Dear colleague,

Take a nanosheet structure whose true SiGe recess depth is 7.5 nm. In the model below, the trained regressor reports 6.91 nm on average, although its signal contains an unbiased estimate of the depth. One depth, one signal channel and two basis functions suffice to show why.

**Model.** Let $d$ be the lateral recess depth, common to all SiGe layers of a structure. Over the training population $d$ is Gaussian with mean $m$ and variance $s^2$. The reflectance at one wavelength is

$$R=R_0+g\,d+e,\qquad g\neq 0,$$

where the noise $e$ is Gaussian, independent of $d$, with mean zero and variance $\sigma^2$. Hence $x=(R-R_0)/g$ is an unbiased estimate of $d$, with error variance $u^2=\sigma^2/g^2$.

**Training.** The regressor is $f=a+bR$, built from the basis functions $1$ and $R$. Minimizing $\langle(f-d)^2\rangle$ over population and noise gives

$$a+b\langle R\rangle=m,\qquad b\,\mathrm{Var}(R)=\mathrm{Cov}(d,R).$$

With $\mathrm{Var}(R)=g^2s^2+\sigma^2$ and $\mathrm{Cov}(d,R)=gs^2$,

$$b=\frac{gs^2}{g^2s^2+\sigma^2}.$$

Since $R-\langle R\rangle=g(x-m)$, the prediction is

$$f=m+k(x-m),\qquad k=bg=\frac{s^2}{s^2+u^2}.$$

At fixed true depth the noise average of $x$ is $d$, so

$$\langle f\rangle_d-m=k(d-m).$$

The average reported excursion is the true one multiplied by $k$.

Compared with the unbiased estimate $x$, whose average equals the true depth, the regressor reports on average too large a depth below $m$ and too small a depth above it. The plot shows both averages against $d$ for three noise levels $\sigma$, with the regressor trained anew at each and with assumed values $m$ = 6 nm, $s$ = 0.5 nm and $g$ = 0.005 nm⁻¹ held fixed. All lines cross at $d=m$, and the regressor's line flattens as the noise grows.

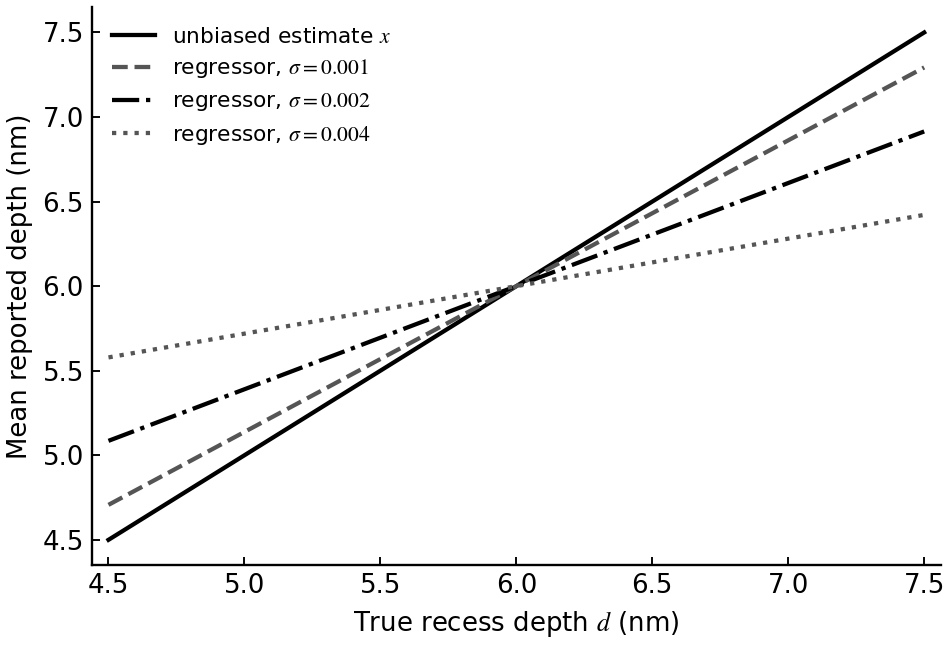

**Numbers.** I assume $m$ = 6 nm, $s$ = 0.5 nm, $R_0$ = 0.3, $g$ = 0.005 nm⁻¹ and $\sigma$ = 0.002. Then:

| Quantity | Value |
|---|---|
| $u$ | 0.400 nm |
| $b$ | 122 nm |
| $a$ | −34.2 nm |
| $k$ | 0.610 |
| true excursion $d-m$ | 1.50 nm |
| mean reported excursion | 0.915 nm |

**Comparison with the general statement.** Now let $f$ be any function of the signal with finite mean squared error. Writing $\mu(R)$ for the mean of $d$ at given $R$,

$$\langle(f-d)^2\rangle=\langle(f-\mu)^2\rangle+\langle(\mu-d)^2\rangle,$$

because $\mu-d$ averages to zero at each $R$. The minimum is therefore at $f=\mu$. The density of $d$ at given signal is proportional to

$$\exp\!\left[-\frac{(d-m)^2}{2s^2}-\frac{(x-d)^2}{2u^2}\right],$$

and completing the square gives

$$\mu=\frac{u^2m+s^2x}{s^2+u^2}=m+k(x-m).$$

This is the two-function result, so a more flexible regressor trained on the same population and signal has the same optimum. The argument also covers a many-channel signal if its likelihood depends on $d$ through the same Gaussian factor in $x-d$.

**What the shrinkage buys.** The error splits into two independent parts,

$$f-d=k(x-d)-(1-k)(d-m),$$

so its mean square is $k^2u^2+(1-k)^2s^2=ku^2$. The population root-mean-square error is 0.312 nm, against 0.400 nm for $x$. If you need unbiased excursions at fixed depth, recover

$$x=m+\frac{f-m}{k}$$

and accept the larger population error.